Student: At low overpotential the Wagner number is κRT/(nF i₀ L). In the Tafel regime it is κRT/(α_c F i_avg L). How can the exchange current density i₀ set the first and be missing from the second?

Lecturer: Both come out of one boundary value problem, so let us state it. The premises are these.

(a) The cell is in steady state, and the electrolyte has uniform composition, uniform temperature T and uniform conductivity κ. The current density vector is then −κ∇Φ, where Φ is the potential in the solution.

(b) The walls are insulating. The cathode metal is at one potential V.

(c) The solution next to the counter electrode is at one potential, which is adjusted until the cathode carries a prescribed average current density i_avg.

(d) The cathode surface is uniform, and its reaction rate depends on the local overpotential alone.

Charge conservation in steady state says that the divergence of the current density is zero. With constant κ this gives Laplace's equation, ∇²Φ = 0.

Student: And the signs? Deposition current is negative in many books.

Lecturer: Here the local current density i is positive for deposition. Let the normal coordinate ν run from the cathode into the electrolyte. Current that enters the cathode flows against ν, so

i = κ ∂Φ/∂ν at the cathode.

Let U be the equilibrium value of the metal potential minus the solution potential. The cathodic overpotential, positive for deposition, is

η = U − (V − Φ) = Φ − (V − U).

U is uniform because the composition is uniform. I measure all potentials from the constant V − U. Then η = Φ at the cathode surface.

Student: So the kinetics becomes a boundary condition on Φ. Where does the Wagner number enter?

Lecturer: Through scaling. Choose a length L of the cell or the electrode and define

X = x/L,  N = ν/L,  j = i/i_avg,  u = κΦ/(i_avg L).

Insert Φ = (i_avg L/κ) u into each condition:

(1) ∇²u = 0 in the electrolyte, with derivatives taken in X.
(2) ∂u/∂N = j at the cathode, because κ ∂Φ/∂ν = κ (i_avg L/κ)(1/L) ∂u/∂N = i_avg ∂u/∂N.
(3) u = κ η(i)/(i_avg L) at the cathode, where η(i) is the overpotential needed for the current density i.
(4) The normal derivative of u is zero at the walls, and u equals a constant c at the counter electrode.
(5) The average of j over the cathode is 1, which fixes c.

Conditions (1), (2), (4) and (5) contain the shape of the cell and no property of the bath. Kinetics and conductivity enter through (3).

Student: Then you need a rate law.

Lecturer: Take the Butler–Volmer law as the premise:

(6) i = i₀ [exp(α_c Fη/RT) − exp(−α_a Fη/RT)],  with α_c + α_a = n.

Here n is the number of electrons in the overall reaction, and both transfer coefficients refer to that overall reaction. They are not coefficients per electron.

Student: Start with small η.

Lecturer: Expand both exponentials to first order. The constant terms cancel and the linear terms add:

i = i₀ (α_c + α_a) Fη/RT = nF i₀ η/RT,  so  η = RT i/(nF i₀).

Put this into (3) and use i = i_avg j. The average current density cancels:

(7) u = Wa_lin j at the cathode,  Wa_lin = κRT/(nF i₀ L).

The scaled problem now holds the shape and the one number Wa_lin. A change of i_avg leaves both unchanged, as long as η stays in the linear range.

Student: Now large η. I expect i₀ to survive, because a smaller i₀ demands a larger overpotential.

Lecturer: It does demand one, so let us see what that overpotential does. In the Tafel regime the second exponential in (6) is dropped. The ratio of the second to the first is exp(−nFη/RT), and the premise is that this is much smaller than 1 everywhere on the cathode. Then

η = (RT/α_c F) ln(i/i₀) = (RT/α_c F) [ln j + ln(i_avg/i₀)].

Condition (3) becomes

(8) u = Wa_T [ln j + ln(i_avg/i₀)],  Wa_T = κRT/(α_c F i_avg L).

Student: There it is: i₀ stands in the second logarithm.

Lecturer: That logarithm has the same value at every point of the cathode. Define a shifted potential

w = u − Wa_T ln(i_avg/i₀).

A constant shift changes no derivative, so w obeys Laplace's equation, the wall condition and ∂w/∂N = j. At the counter electrode w equals another constant, c′ = c − Wa_T ln(i_avg/i₀), which is again fixed by the average of j. At the cathode

(9) w = Wa_T ln j.

No i₀ is left. A new i₀ moves the potential of the whole solution relative to the metal by one constant, and the current pattern stays as it was.

Student: That shows that the old pattern still solves the problem. Could there be a second pattern for the same Wa_T?

Lecturer: No, and the proof covers both regimes. Suppose two solutions exist, with the difference d of their potentials and the difference J = j₁ − j₂ of their currents. Since ∇²d = 0, we have ∇·(d∇d) = |∇d|². Integrate over the electrolyte and apply the divergence theorem. The walls contribute nothing. At the cathode the outward normal of the electrolyte is −N, so

∫|∇d|² dV = −∫ d J dS (cathode) + d_c × (outward flux of ∇d at the counter electrode),

where d_c is the constant value of d at the counter electrode. The total outward flux of ∇d is zero, so the flux at the counter electrode equals ∫ J dS over the cathode. That integral is zero, because j₁ and j₂ have the same average. What remains is

∫|∇d|² dV + ∫ d J dS = 0.

In the linear regime d = Wa_lin J at the cathode. In the Tafel regime d = Wa_T (ln j₁ − ln j₂). In both cases d and J have the same sign, so neither integral can be negative. Both are therefore zero, and J = 0 at every point of the cathode.

Student: Suppose I hold the voltage and not the current. Is i₀ still irrelevant?

Lecturer: Then i₀ returns through i_avg. Undo the scaling at the counter electrode:

Φ_counter = (i_avg L/κ) c′ + (RT/α_c F) ln(i_avg/i₀).

The constant c′ depends on the shape and on Wa_T. If i_avg stayed the same while i₀ changed, the first term would stay and the second would move, so Φ_counter could not be held. Hence i_avg must change, and Wa_T changes with it. The independence from i₀ is a statement at prescribed average current.

Student: You now have two numbers from two rate laws. What makes them the same quantity?

Lecturer: The slope of the overpotential curve. Take two cathode points P and Q and subtract condition (3) at Q from condition (3) at P:

u_P − u_Q = κ [η(i_P) − η(i_Q)]/(i_avg L).

Let the distribution be nearly uniform, so that η(i) may be expanded to first order about i_avg. Then η(i_P) − η(i_Q) = (dη/di) i_avg (j_P − j_Q), and

(10) u_P − u_Q = Wa (j_P − j_Q),  Wa = (κ/L) dη/di, with the slope taken at i_avg.

For the linear law dη/di = RT/(nF i₀), which returns Wa_lin. For the Tafel law dη/di = RT/(α_c F i_avg), which returns Wa_T.

Student: Why the slope and not the ratio η/i_avg? That ratio is also a resistance times an area.

Lecturer: In the linear regime the two agree. In the Tafel regime η/i_avg contains ln(i_avg/i₀), and we have just seen that this part is common to all points. It cancels in the difference between P and Q, so it cannot move current from one to the other. The slope survives the subtraction.

This also gives the meaning of Wa. The slope dη/di is the differential resistance of the reaction for unit area. L/κ is the resistance for unit area of an electrolyte column of length L. Wa is the first divided by the second.

Student: I would like to see what a given Wa does to a real shape. Take a bump opening.

Lecturer: We need a model that we can solve. Let the opening be a disk of diameter L, flush with a wide insulating plane. The resist thickness is thus set to zero. The electrolyte fills the half-space above, and the counter electrode is far away.

Consider a small surface element dA that takes up the current i dA. Its share of the current converges on it through hemispheres of area 2πρ², where ρ is the distance from the element. Ohm's law gives i dA = 2πρ² κ dΦ/dρ, so the element lowers the potential at distance ρ by i dA/(2πκρ). Its field is radial and does not cross the insulating plane. Laplace's equation is linear, so the contributions add. In scaled form, with all lengths divided by L,

(11) u(P) = c − G(P),  G(P) = ∫ j dA/(2πρ), taken over the disk.

Student: But j is unknown.

Lecturer: For large Wa, expand j = 1 + j₁/Wa + terms of order 1/Wa². In the Tafel regime w = Wa ln j = j₁ + terms of order 1/Wa. In the linear regime u = Wa j = Wa + j₁ + terms of order 1/Wa. In both cases the difference in potential between two cathode points is the difference in j₁, to leading order. On the right of (11), j may be replaced by 1 to the same order. Hence

j_edge − j_centre = [G(centre) − G(edge)]/Wa to first order in 1/Wa, with G calculated for j = 1.

The scaled disk has radius 1/2. At the centre, rings of area 2πρ dρ give

G(centre) = ∫ 2πρ dρ/(2πρ) from 0 to 1/2 = 1/2.

For a point on the edge, use polar coordinates about that point, with dA = ρ dρ dθ and θ measured from the diameter. The factor ρ cancels, and the integral over ρ gives the chord length, which is cos θ for a disk of diameter 1:

G(edge) = (1/2π) ∫ cos θ dθ from −π/2 to π/2 = 1/π.

The result is

(12) (i_edge − i_centre)/i_avg = (1/2 − 1/π)/Wa.

Student: The right side is positive, so the edge receives more current. Does that fit the potentials?

Lecturer: Yes. G is larger at the centre, so the solution potential is lower there. With our sign convention the overpotential is lower too, and so is the current.

Student: L was my choice, though. If I use the radius, Wa doubles.

Lecturer: And the numerator in (12) becomes 1 − 2/π, which is also twice as large. The predicted current difference is unchanged. A value of Wa has a meaning together with the shape and the stated L.

Student: Numbers, then. A low-acid copper bath over an opening of 100 µm.

Lecturer: Copper deposits from Cu²⁺ with n = 2. Let T = 298 K and i_avg = 500 A/m². For the model bath I assume κ = 6 S/m, i₀ = 10 A/m², α_c = 0.5 and α_a = 1.5. The two coefficients add up to n, as (6) requires.

First the regime. Solving (6) for i = i_avg gives η = 0.201 V. The ratio of the dropped exponential to the kept one is exp(−nFη/RT) = 1.6 × 10⁻⁷. The Tafel form applies, and

Wa_T = κRT/(α_c F i_avg L) = 6.16.

Student: I would rather trust the full rate law.

Lecturer: Then take the slope of (6) itself at i_avg and put it into (10). The full law gives Wa = 6.163, and the Tafel formula gives 6.163.

With the diameter as L, equation (12) gives

(i_edge − i_centre)/i_avg = 2.9 percent to first order in 1/Wa.

Student: And if I had used the low-overpotential formula by mistake?

Lecturer: You would have found Wa_lin = 77.0, which is too large by the factor α_c i_avg/(n i₀) = 12.5. The predicted difference between edge and centre would have been too small by the same factor.

Compare the full rate law with the two limiting formulas as i₀ varies, with i_avg held at 500 A/m² and the other values of the model bath unchanged. At small i₀ the full law follows the level Tafel line, so i₀ has no effect on Wa. At large i₀ it bends down and joins the low-overpotential line, where Wa falls as 1/i₀.

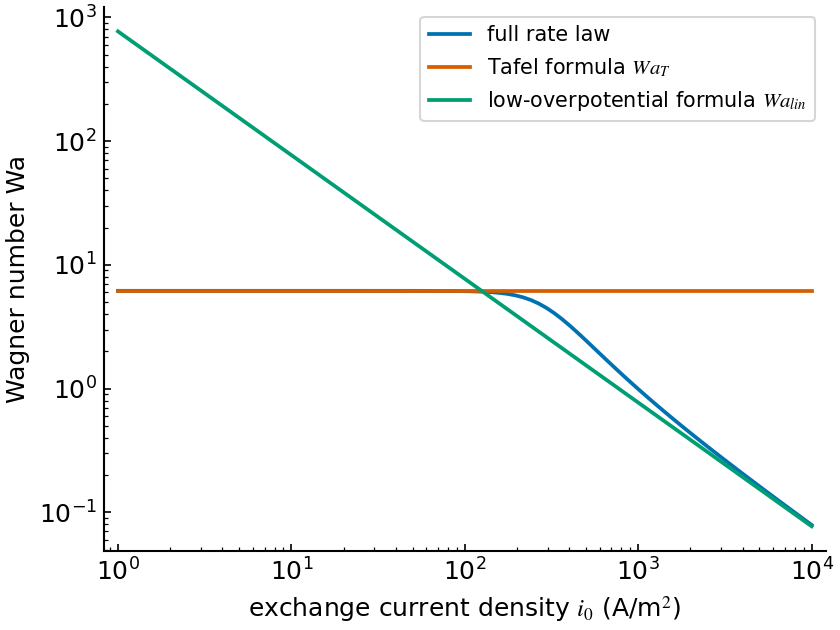

Student: So if I double the plating current in this model, Wa halves and the first-order difference doubles. If I change i₀ at fixed current and stay in the Tafel regime, the overpotential shifts and the distribution does not.

Lecturer: Both follow from (8), (9) and (12). These numbers belong to the model bath with its assumed κ, i₀ and transfer coefficients, to uniform composition, and to a single opening flush with its insulator.